\section*{Substrate adatoms collected by an isolated wire}

I want the rate at which a single wire lengthens because adatoms diffuse to it over the surrounding substrate. The case I have in mind is Si wires on Si(111), standing so far apart that each can be treated alone. I derive the rate for one wire, take its limits for thin and thick wires, and then put the wire in a finite cell to see what ``far apart'' requires.

\subsection*{Premises and conventions}

The wire is a circular cylinder of constant radius $R$ standing upright on a flat substrate, and $r$ is the distance from its axis. I assume the following.

\begin{enumerate}
\item A uniform flux creates $J$ adatoms per unit substrate area and time. The wire casts no shadow.
\item Adatoms diffuse independently with coefficient $D$. Away from the wire an adatom is lost, by desorption or by incorporation into the substrate, at a constant rate $1/\tau$. The diffusion length is $s=\sqrt{D\tau}$.
\item The wire is a perfect sink, so the adatom density $n$ vanishes at $r=R$.
\item Every adatom that reaches the wire is built in at its top, with volume $\Omega$ per atom. None is lost on the sidewall and none thickens the wire.
\item The density is steady, and it stays bounded far from the wire.
\end{enumerate}

I write $V$ for the lengthening rate due to substrate adatoms alone, measured from a fixed plane. Atoms that land directly on the top or on the sidewalls are not counted in $V$.

A scalar $D$ is justified by the threefold axis of the (111) surface. Let $\mathsf D$ be the symmetric $2\times2$ diffusion tensor and $Q$ the rotation by one third of a turn. Symmetry requires $\mathsf D=Q\mathsf DQ^{-1}$, so $\mathsf D$ equals its own average over the three rotations:
\begin{equation}
\mathsf D=\frac13\sum_{k=0}^{2}Q^k\,\mathsf D\,Q^{-k}=\frac{\operatorname{tr}\mathsf D}{2}\,\mathsf 1 .
\end{equation}
The second equality holds because the average removes the traceless part of a symmetric tensor, whose components turn by twice the rotation angle and sum to zero over the three rotations. Hence $D=\tfrac12\operatorname{tr}\mathsf D$ in every direction of the surface.

\subsection*{Balance on a ring}

The premises do not change under rotation about the wire axis, so I take $n=n(r)$. The outward current per unit length is $-D\,dn/dr$, and the total outward current through a circle of radius $r$ is $-2\pi rD\,dn/dr$. For a ring between $r$ and $r+dr$, supply minus loss minus net outflow must vanish:
\begin{equation}
2\pi r\,dr\left(J-\frac n\tau\right)+\frac{d}{dr}\left(2\pi rD\frac{dn}{dr}\right)dr=0 .
\end{equation}
Division by $2\pi r\,dr$ gives
\begin{equation}
\frac Dr\frac{d}{dr}\left(r\frac{dn}{dr}\right)-\frac n\tau+J=0 .
\label{eq:balance}
\end{equation}
A constant density solves this equation if it equals $J\tau$. I therefore write $n=J\tau\,[1-u(\rho)]$ with $\rho=r/s$. The constant terms cancel, and $D\tau=s^2$ leaves
\begin{equation}
u''+\frac{u'}{\rho}-u=0,\qquad u(x)=1,\qquad x=\frac Rs .
\label{eq:bessel}
\end{equation}

\subsection*{The bounded solution}

Equation \eqref{eq:bessel} is the modified Bessel equation of order zero. One solution is the series
\begin{equation}
I_0(\rho)=\sum_{k=0}^{\infty}\frac{(\rho^2/4)^k}{(k!)^2}.
\end{equation}
All its terms are positive, so it grows without bound. The other solution I take in integral form, together with its companion of order one:
\begin{equation}
K_0(\rho)=\int_0^\infty e^{-\rho\cosh t}\,dt,\qquad
K_1(\rho)=\int_0^\infty e^{-\rho\cosh t}\cosh t\,dt .
\label{eq:integrals}
\end{equation}
To check that $K_0$ solves the equation, I differentiate under the integral and use $\cosh^2t-1=\sinh^2t$:
\begin{align}
K_0''+\frac{K_0'}{\rho}-K_0
&=\int_0^\infty e^{-\rho\cosh t}\left(\sinh^2t-\frac{\cosh t}{\rho}\right)dt\\
&=\left[-\frac{\sinh t}{\rho}\,e^{-\rho\cosh t}\right]_0^\infty=0 .
\end{align}
The integrals also give $K_0'=-K_1$. Inserting this into the differential equation for $K_0$ yields
\begin{equation}
K_1'=-K_0-\frac{K_1}{\rho},\qquad\text{or}\qquad (\rho K_1)'=-\rho K_0 .
\label{eq:recur}
\end{equation}

The general solution is a combination of $K_0$ and $I_0$. Since $K_0$ falls to zero at large $\rho$, boundedness removes $I_0$, and $u(x)=1$ fixes the remaining factor:
\begin{equation}
n(r)=J\tau\left[1-\frac{K_0(r/s)}{K_0(R/s)}\right].
\label{eq:profile}
\end{equation}
The density rises from zero at the wire to $J\tau$ far away.

\subsection*{From current to growth rate}

The number of adatoms entering the wire per unit time is the inward current at $r=R$. With $K_0'=-K_1$ and $D\tau=s^2$,
\begin{equation}
\dot N=2\pi RD\left.\frac{dn}{dr}\right|_{R}
=2\pi R\,\frac{DJ\tau}{s}\,\frac{K_1(R/s)}{K_0(R/s)}
=2\pi RsJ\,\frac{K_1(R/s)}{K_0(R/s)} .
\label{eq:N}
\end{equation}
These atoms add the volume $\Omega\dot N$ per unit time to a column of cross-section $\pi R^2$. Dividing, I get
\begin{equation}
\boxed{\,V=\frac{\Omega\dot N}{\pi R^2}=\frac{2\Omega Js}{R}\,\frac{K_1(R/s)}{K_0(R/s)}\,}
\label{eq:V}
\end{equation}

I can check this without using the slope at the wire. Far from the wire, loss balances supply. Near it, the loss per area is $n/\tau$, which falls short of $J$, and the missing atoms must have gone into the wire. By \eqref{eq:profile} and \eqref{eq:recur},
\begin{equation}
\dot N=\int_R^\infty\left(J-\frac n\tau\right)2\pi r\,dr
=\frac{2\pi Js^2}{K_0(x)}\int_x^\infty\rho K_0(\rho)\,d\rho
=\frac{2\pi Js^2\,xK_1(x)}{K_0(x)} .
\label{eq:area}
\end{equation}
Here $\rho K_1(\rho)$ vanishes at infinity. Since $s^2x=Rs$, this is \eqref{eq:N} again.

\subsection*{Thin and thick wires}

I abbreviate $q(x)=K_1(x)/K_0(x)$, so that $V=2\Omega J\,q(x)/x$.

\paragraph{Thin wire, $R\ll s$.} The standard small-argument expansions, with Euler's constant $\gamma$, are
\begin{equation}
K_0(x)=\ln\frac2x-\gamma+O(x^2\ln x),\qquad
xK_1(x)=1+O(x^2\ln x).
\end{equation}
They give
\begin{equation}
V\simeq\frac{2\Omega Js^2}{R^2\,[\ln(2s/R)-\gamma]} .
\label{eq:thin}
\end{equation}
The bracket is $\ln(s/R)+(\ln2-\gamma)$. As $R/s\to0$ its first part diverges while the second stays fixed, so to leading logarithm
\begin{equation}
V\to\frac{2\Omega Js^2}{R^2\ln(s/R)} .
\label{eq:log}
\end{equation}
The relative correction to this form falls as $1/\ln(s/R)$, whereas \eqref{eq:thin} is corrected by terms that vanish faster, as powers of $R/s$ times logarithms.

\paragraph{Thick wire, $R\gg s$.} The large-argument expansions are
\begin{equation}
K_0(x)=\sqrt{\frac{\pi}{2x}}\,e^{-x}\left[1-\frac1{8x}+O(x^{-2})\right],\quad
K_1(x)=\sqrt{\frac{\pi}{2x}}\,e^{-x}\left[1+\frac3{8x}+O(x^{-2})\right].
\end{equation}
The common factor drops out of the ratio:
\begin{equation}
q(x)=1+\frac1{2x}+O(x^{-2}),\qquad V\to\frac{2\Omega Js}{R}.
\label{eq:thick}
\end{equation}
In this limit $\dot N\to2\pi RsJ$. The wire collects as many atoms as land on an area equal to its perimeter times $s$.

The thick-wire form is also a lower bound at every radius. In \eqref{eq:integrals} the integrand of $K_1$ exceeds that of $K_0$ for all $t>0$, because $\cosh t>1$. Hence $q>1$ and $V>2\Omega Js/R$.

\subsection*{Local exponent}

To follow the passage between the two limits I need the slope of $\ln V$ against $\ln R$. From $K_0'=-K_1$ and \eqref{eq:recur},
\begin{equation}
q'=\frac{K_1'}{K_0}-\frac{K_1K_0'}{K_0^2}=q^2-\frac qx-1 .
\end{equation}
At fixed $J$ and $s$, $V\propto q/x$, so
\begin{equation}
p\equiv-\frac{d\ln V}{d\ln R}=1-\frac{xq'}{q}=2-x\left(q-\frac1q\right).
\label{eq:p}
\end{equation}
For $x\to0$ the last term behaves as $1/\ln(1/x)$ and vanishes, so $p\to2$. For $x\to\infty$, \eqref{eq:thick} gives $x(q-1/q)\to1$ and $p\to1$. Since $V/(\Omega J)$ depends on $R$ and $s$ through $R/s$ alone, the same $p$ equals $d\ln V/d\ln s$ at fixed $R$ and $J$. It therefore tells me how an uncertainty in $s$ passes into $V$.

The passage between the two limits, equation \eqref{eq:p}, is plotted here as $p$ against $R/s$, with $J$ and $s$ held fixed. The exponent falls steadily from the thin-wire value towards the thick-wire value. The thin-wire end is approached only slowly: at the left edge, where $R$ is a thousandth of $s$, $p$ is still 1.86.

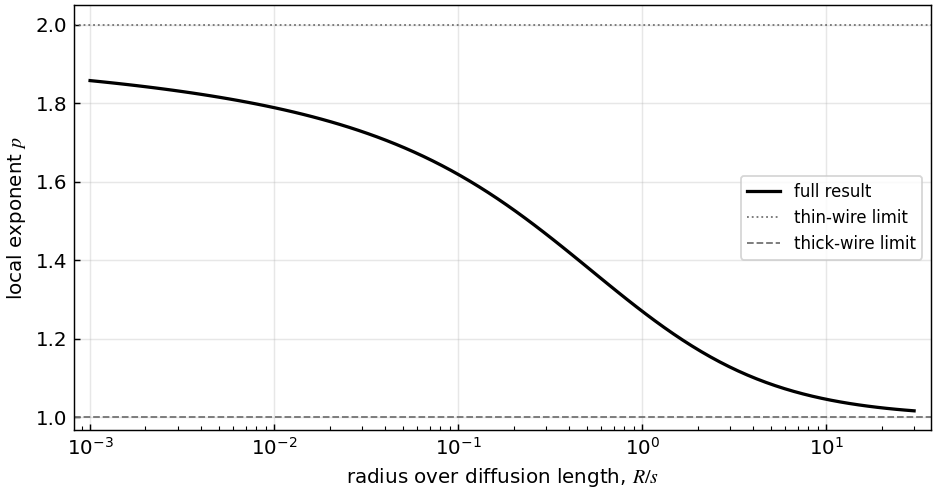

\subsection*{When is a wire isolated?}

Let each wire own an area $\ell^2$, which I replace by a disc of equal area with radius $R_c=\ell/\sqrt\pi$. Neighbouring wires compete equally, so I let no net current cross the rim: $dn/dr=0$ at $R_c$. With $c=R_c/s$ and $I_1=I_0'$, the combination
\begin{equation}
h(\rho)=I_1(c)K_0(\rho)+K_1(c)I_0(\rho)
\end{equation}
has $h'(c)=-I_1(c)K_1(c)+K_1(c)I_1(c)=0$. The density in the cell is $n=J\tau[1-h(\rho)/h(x)]$. The derivation of $V$ goes through as before, with $q$ replaced by
\begin{equation}
q_c=-\frac{h'(x)}{h(x)}=\frac{K_1(x)-\varepsilon I_1(x)}{K_0(x)+\varepsilon I_0(x)},\qquad
\varepsilon=\frac{K_1(c)}{I_1(c)} .
\label{eq:cell}
\end{equation}
Both terms in $\varepsilon$ lower the ratio, so competition reduces the gain. As $c\to\infty$, $K_1(c)\to0$ while $I_1(c)$ grows, so $\varepsilon\to0$ and the isolated result returns. Low wire density thus means a cell radius large enough, at given $R$ and $s$, to make $\varepsilon I_0(x)\ll K_0(x)$ and $\varepsilon I_1(x)\ll K_1(x)$.

\subsection*{Numerical illustration: Si wires on Si(111)}

I take a model array of Si wires with radius $R=40$ nm, one wire per square of side $\ell=1500$ nm. The flux corresponds to a deposition rate $\Omega J=0.05$ nm/s, expressed as the thickness of solid Si per unit time. For the diffusion length I assume $s=200$ nm. The results below are therefore those of the model.

The radius ratio is $x=0.200$, and the Bessel ratio is $q=2.72$. Equation \eqref{eq:V} gives
\begin{equation}
V=\frac{2\Omega J}{x}\,q=1.36\ \text{nm/s},
\end{equation}
which is 27.2 times the deposition rate. In 600 s the substrate adatoms add 817 nm to the wire.

The limiting forms compare as follows.

\begin{center}
\begin{tabular}{lc}
Form & $V$ (nm/s)\\ \hline
Full result \eqref{eq:V} & 1.36\\
Thin wire with constant \eqref{eq:thin} & 1.45\\
Leading logarithm \eqref{eq:log} & 1.55\\
Thick wire \eqref{eq:thick} & 0.500
\end{tabular}
\end{center}

At this radius the leading logarithm is too high by 14.0 percent. Keeping the constant $\ln2-\gamma$ reduces the excess to 6.35 percent. The thick-wire form lies below the full result, as the bound requires.

For the finite cell, $c=4.23$, and \eqref{eq:cell} lowers the gain by 0.048 percent, so at this spacing the wires of the model act as isolated ones to that accuracy. The assumed diffusion length matters more: the local exponent \eqref{eq:p} is $p=1.53$, so a small relative change in $s$ changes $V$ by 1.53 times that fraction.